# Margin comments on the field of a scanned line beam

**The annotated passage.** A narrow line source of absorbed power $P'$ per unit length moves at constant speed $v$ along $+x$ on the surface of a half-space with thermal conductivity $k$ and diffusivity $D$. The steady temperature rise is

$$\theta(x,z)=\frac{P'}{\pi k}\,\exp\!\left(-\frac{vx}{2D}\right)K_0\!\left(\frac{vr}{2D}\right),\qquad r=\sqrt{x^2+z^2},$$

with $x$ and $r$ measured from the moving line. Far behind the line the surface rise decays as $|x|^{-1/2}$.

## 1. At "half-space": the premises

The solid fills $z\ge 0$. Its conductivity $k$, density $\rho$ and specific heat $c$ are constants, and $D=k/(\rho c)$. There is no phase change, so no latent heat enters.

The line lies in the surface, runs parallel to $y$ and is infinitely long. The scan direction $x$ is perpendicular to it. Nothing depends on $y$, and the problem is two-dimensional.

An absorber coating turns the light into heat. The model gives the coating zero thickness, zero heat capacity and zero lateral conduction. All of $P'$ therefore enters the solid at $z=0$. Elsewhere the surface is insulated: $\partial\theta/\partial z=0$ at $z=0$.

The solid starts at a uniform temperature, and $\theta$ is the rise above it. The source is switched on at $t=0$ and has constant power afterwards.

## 2. At "measured from the moving line": two coordinates

Let $X$ be fixed in the solid and let the line be at $X=vt$. The moving coordinate is $x=X-vt$. Points with $x<0$ have been passed by the line; points with $x>0$ lie ahead of it.

## 3. At "power per unit length": one short release of heat

Release the energy $Q'$ per unit length at $X=0$, $z=0$. After a time $\tau>0$ the rise is

$$\theta_1=\frac{Q'}{2\pi k\tau}\exp\!\left(-\frac{X^2+z^2}{4D\tau}\right).$$

Three properties identify it.

- **It obeys the heat equation.** With $R^2=X^2+z^2$, the time derivative gives $\partial_\tau\theta_1=\theta_1\left(-1/\tau+R^2/(4D\tau^2)\right)$. The two second space derivatives add up to $\theta_1\left(-1/(D\tau)+R^2/(4D^2\tau^2)\right)$. Multiplication by $D$ makes the two sides equal.
- **It respects the insulated surface.** It is even in $z$, so its $z$-derivative vanishes at $z=0$.
- **It holds the right energy.** The integral of the exponential over all $X$ is $\sqrt{4\pi D\tau}$, and over $z>0$ it is $\sqrt{\pi D\tau}$. Their product is $2\pi D\tau$. Hence $\rho c\iint\theta_1\,dX\,dz=\rho c\,Q'D/k=Q'$.

As $\tau\to0$ the exponential confines this energy to the line. The denominator is $2\pi k\tau$, whereas a line inside an unbounded solid would have $4\pi k\tau$: here the whole energy goes into one half of the plane.

## 4. At "moves": adding the releases

The heat equation and the boundary condition are linear, so the rises from successive releases add. During $dt'$ the source releases $P'\,dt'$ at $X'=vt'$. At the later time $t$ this heat has age $\tau=t-t'$. The distance along the scan from its place of release to the observed point is

$$X-X'=(x+vt)-v(t-\tau)=x+v\tau .$$

The rise at time $t$ is therefore

$$\theta(x,z,t)=\frac{P'}{2\pi k}\int_0^{t}\frac{d\tau}{\tau}\exp\!\left(-\frac{(x+v\tau)^2+z^2}{4D\tau}\right).$$

The plus sign in $x+v\tau$ carries the asymmetry of the field. For $x<0$ the numerator has its minimum at the age $\tau=|x|/v$, which is the time since the line passed. For $x>0$ no positive age brings $x+v\tau$ to zero.

## 5. At "steady": why a limit exists, and how soon

Expand the square, using $x^2+z^2=r^2$:

$$\frac{(x+v\tau)^2+z^2}{4D\tau}=\frac{vx}{2D}+\frac{r^2}{4D\tau}+\frac{v^2\tau}{4D}.$$

The first term is free of $\tau$ and leaves the integral as the factor $\exp(-vx/2D)$. For $r>0$ the second term suppresses the integrand at small $\tau$. For $v>0$ the third suppresses it at large $\tau$. The integral thus converges as $t\to\infty$ at fixed $x$ and $z$. This limit is the steady field in the moving frame.

The part still missing at time $t$ is the integral from $t$ to infinity. There $1/\tau\le1/t$ and $\exp(-r^2/4D\tau)\le1$, so the missing part obeys

$$0<\theta(x,z)-\theta(x,z,t)\le\frac{2P'D}{\pi k v^2t}\exp\!\left(-\frac{vx}{2D}-\frac{v^2t}{4D}\right).$$

For $v=0$ the large-$\tau$ integrand is $1/\tau$ and the integral grows logarithmically. A resting infinite line on a half-space has no steady rise that starts from a uniform temperature.

## 6. At "$K_0$": the integral in full

Substitute $\tau=(r/v)e^{u}$. Then $d\tau/\tau=du$, and $u$ runs from $-\infty$ to $\infty$. The two remaining exponents become

$$\frac{r^2}{4D\tau}+\frac{v^2\tau}{4D}=\frac{vr}{4D}\left(e^{-u}+e^{u}\right)=\zeta\cosh u,\qquad \zeta=\frac{vr}{2D}.$$

The modified Bessel function of the second kind has the representation

$$K_0(\zeta)=\int_0^\infty e^{-\zeta\cosh u}\,du,\qquad \zeta>0 .$$

Since $\cosh u$ is even, the integral over all $u$ is $2K_0(\zeta)$. Therefore

$$\theta(x,z)=\frac{P'}{2\pi k}\,e^{-vx/2D}\;2K_0(\zeta)=\frac{P'}{\pi k}\,e^{-vx/2D}K_0\!\left(\frac{vr}{2D}\right).$$

This is the stated field. No constant was left to be fitted, and no second solution had to be discarded: the starting condition and the sum over releases settled both.

## 7. At the sign in the exponential: the moving-frame equation

A steady field depends on $X$ and $t$ through $x=X-vt$, so its time derivative at fixed $X$ is $-v\,\partial\theta/\partial x$. The heat equation becomes

$$D\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right)+v\frac{\partial\theta}{\partial x}=0 .$$

Set $\beta=v/(2D)$ and $\theta=e^{-\beta x}g$. After division by $De^{-\beta x}$ the left side is

$$\nabla^2g-2\beta\frac{\partial g}{\partial x}+\beta^2g+2\beta\frac{\partial g}{\partial x}-2\beta^2g=\nabla^2g-\beta^2g .$$

The first derivatives cancel because the exponent is negative for motion along $+x$. For $g=K_0(\beta r)$ the modified Bessel equation of order zero reads $g''+g'/r=\beta^2g$ for $r>0$, and the field satisfies the moving-frame equation away from the line.

## 8. At the factor $1/(\pi k)$: an energy balance at every radius

Draw a half-circle of radius $r$ around the line, with $x=r\cos\varphi$ and $0\le\varphi\le\pi$. Seen from the line, the solid moves with velocity $-v$ along $x$. Heat leaves the half-disc by conduction and with the moving solid. The outward flux density is

$$-k\frac{\partial\theta}{\partial r}-\rho c\,v\cos\varphi\,\theta,\qquad \rho c\,v=2\beta k .$$

Write $\theta=A\,e^{-\zeta\cos\varphi}K_0(\zeta)$ with $\zeta=\beta r$. With $K_0'=-K_1$, the flux density becomes

$$kA\beta\,e^{-\zeta\cos\varphi}\left[K_1(\zeta)-\cos\varphi\,K_0(\zeta)\right].$$

The angular integrals are $\int_0^\pi e^{-\zeta\cos\varphi}d\varphi=\pi I_0(\zeta)$ and $\int_0^\pi\cos\varphi\,e^{-\zeta\cos\varphi}d\varphi=-\pi I_1(\zeta)$. Multiplication by $r\,d\varphi$ and integration give the power per unit length

$$\pi kA\,\zeta\left[I_0(\zeta)K_1(\zeta)+I_1(\zeta)K_0(\zeta)\right]=\pi kA .$$

The last step uses the Wronskian relation, by which the bracket equals $1/\zeta$. In the steady state the energy inside the half-disc is constant, so the outflow equals $P'$ and $A=P'/(\pi k)$. The radius has dropped out: the balance closes on every half-circle.

## 9. At "far behind": the power law with its error

On the surface behind the line, $r=|x|$ and $-x=|x|$. The exponential then grows while $K_0$ falls:

$$\theta(-|x|,0)=\frac{P'}{\pi k}\,e^{\zeta}K_0(\zeta),\qquad \zeta=\frac{v|x|}{2D}.$$

To find the product, use $\cosh u-1=2\sinh^2(u/2)$ in the integral for $K_0$:

$$e^{\zeta}K_0(\zeta)=\int_0^\infty e^{-2\zeta\sinh^2(u/2)}\,du .$$

Put $s=\sqrt{2\zeta}\,\sinh(u/2)$. Then $ds=\tfrac12\sqrt{2\zeta}\,\cosh(u/2)\,du$, and

$$e^{\zeta}K_0(\zeta)=\sqrt{\frac{2}{\zeta}}\int_0^\infty\frac{e^{-s^2}}{\sqrt{1+s^2/(2\zeta)}}\,ds .$$

For $y\ge0$ the function $(1+y)^{-1/2}$ is at most 1. It is convex, so it lies on or above its tangent $1-y/2$. With $\int_0^\infty e^{-s^2}ds=\sqrt\pi/2$ and $\int_0^\infty s^2e^{-s^2}ds=\sqrt\pi/4$ this gives

$$\sqrt{\frac{\pi}{2\zeta}}\left(1-\frac{1}{8\zeta}\right)\le e^{\zeta}K_0(\zeta)\le\sqrt{\frac{\pi}{2\zeta}} .$$

Insert $\zeta=v|x|/(2D)$:

$$\theta_\infty\left(1-\frac{D}{4v|x|}\right)\le\theta(-|x|,0)\le\theta_\infty,\qquad \theta_\infty=\frac{P'}{k}\sqrt{\frac{D}{\pi v|x|}} .$$

As $v|x|/D\to\infty$ the two bounds merge, which proves the $|x|^{-1/2}$ decay and fixes its prefactor. "Far" means $|x|\gg D/(4v)$.

## 10. At the same prefactor: what the tail remembers

A surface element of length $dx$ is crossed in the time $dx/v$. The energy released per unit area is therefore $E=P'/v$. A plane release of $E$ at the surface of a half-space gives, by the one-dimensional form of comment 3, the surface rise $E/(\rho c\sqrt{\pi Dt})$ after the time $t$. With $t=|x|/v$ and $\rho c=k/D$,

$$\frac{P'}{v}\,\frac{D}{k}\,\sqrt{\frac{v}{\pi D|x|}}=\frac{P'}{k}\sqrt{\frac{D}{\pi v|x|}}=\theta_\infty .$$

The leading tail is thus the cooling of a plane pulse, with distance read as elapsed time.

## 11. At "behind": the other directions

Directly ahead on the surface, $K_0$ has the same argument as at the same distance behind, and only the sign in the exponential changes. Hence

$$\frac{\theta(+|x|,0)}{\theta(-|x|,0)}=e^{-v|x|/D}.$$

Along a ray at fixed angle $\varphi$, the upper bound of comment 9 gives

$$\theta\le\frac{P'}{\pi k}\sqrt{\frac{\pi D}{vr}}\,\exp\!\left[-\frac{vr}{2D}(1+\cos\varphi)\right].$$

The exponent vanishes at $\varphi=\pi$, the surface ray behind the line. On each other ray the rise falls exponentially with $r$.

## 12. At "narrow": a beam of finite width

At $r\to0$ the function $K_0$ diverges logarithmically, so the line field assigns no finite temperature to the line itself. Spread $P'$ uniformly over a strip of width $w$ centred at $x=0$. By linearity its surface rise is the mean of line fields:

$$\theta_w(x,0)=\frac1w\int_{-w/2}^{w/2}\theta(x-x',0)\,dx' .$$

**Behind the strip.** The integral for $e^{\zeta}K_0(\zeta)$ in comment 9 decreases as $\zeta$ grows, so the line field falls steadily with distance behind the line. For $|x|>w/2$ the strip value at $-|x|$ therefore lies between the line values at the distances $|x|+w/2$ and $|x|-w/2$.

**At the centre.** Let $a=vw/(4D)$. The two halves of the strip contribute

$$\theta_w(0,0)=\frac{P'}{\pi k}\,\frac{1}{2a}\int_0^a\left(e^{\zeta}+e^{-\zeta}\right)K_0(\zeta)\,d\zeta .$$

From $K_0'=-K_1$ and $K_1'=-K_0-K_1/\zeta$ it follows by differentiation that $\zeta e^{\zeta}(K_0+K_1)$ is an antiderivative of $e^{\zeta}K_0$, and $\zeta e^{-\zeta}(K_0-K_1)$ one of $e^{-\zeta}K_0$. At $\zeta\to0$ they tend to $+1$ and $-1$, because $\zeta K_1\to1$ and $\zeta K_0\to0$. These limits cancel in the sum, and

$$\theta_w(0,0)=\frac{P'}{\pi k}\left[\cosh a\,K_0(a)+\sinh a\,K_1(a)\right].$$

## 13. At the numbers: a coated silica-glass model

Take a model half-space standing for fused silica with an absorber coating, and a line scanned at 10 mm/s. The assumed parameters are $k=$ 1.5 W/(m K), $D=$ 0.8 mm²/s, $P'=$ 1 W/mm and a strip width $w=$ 0.02 mm. The results belong to this model.

The length in the Bessel argument is $2D/v=$ 0.160 mm, and the temperature scale is $P'/(\pi k)=$ 212 K. The surface rise behind the line, with the two bounds of comment 9, is:

| Distance behind (mm) | $\zeta$ | Lower bound (K) | $\theta$ (K) | Upper bound $\theta_\infty$ (K) |
|---|---|---|---|---|
| 0.25 | 1.56 | 195.7 | 199.7 | 212.8 |
| 1 | 6.25 | 104.3 | 104.4 | 106.4 |
| 4 | 25 | 52.9 | 52.9 | 53.2 |

From the second row to the third the distance grows fourfold. The leading law divides the rise by 2; the full field divides it by 1.97.

The plot below shows the surface rise behind the line and its two bounds on logarithmic axes, for $v=$ 10 mm/s, $P'=$ 1 W/mm and the same $k$ and $D$. Far behind, all three curves merge into the straight line of the $|x|^{-1/2}$ law. Close to the line the full field bends below $\theta_\infty$, and the lower bound drops away from both.

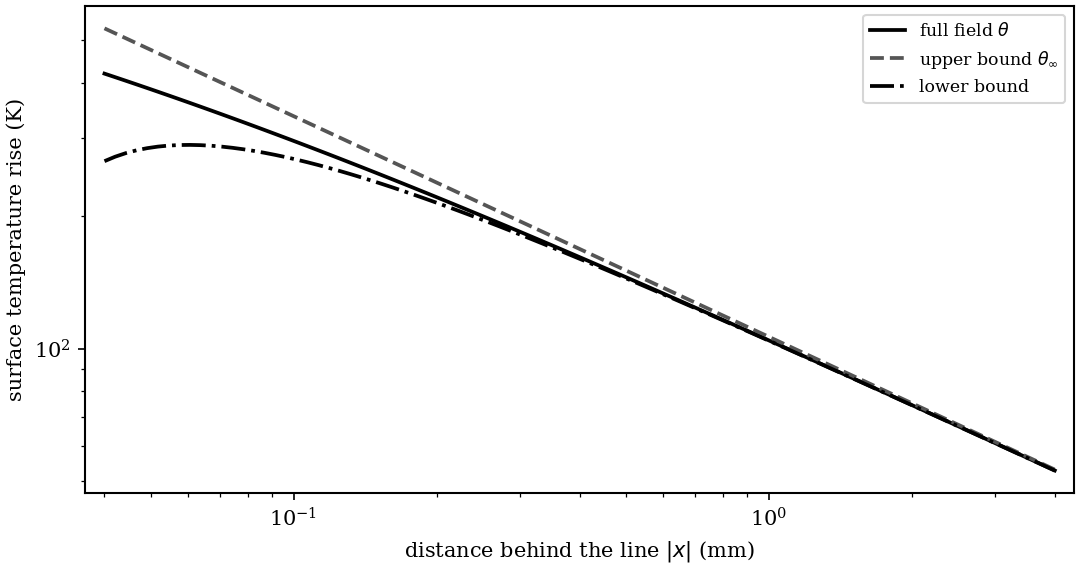

**Ahead.** At 0.25 mm in front of the line the rise is 8.77 K, smaller than the value behind by the factor $e^{-v|x|/D}=$ 0.0439.

**Steadiness.** After a scan time of 1 s the line has travelled 10 mm. By comment 5, the rise at 4 mm behind it is then within 0.0066 K of its steady value.

**Width.** At 0.25 mm behind the centre, the strip value lies between 196.2 K and 203.3 K. At the centre of the strip $a=$ 0.0625, and the rise is

$$\theta_w(0,0)=826\ \text{K}.$$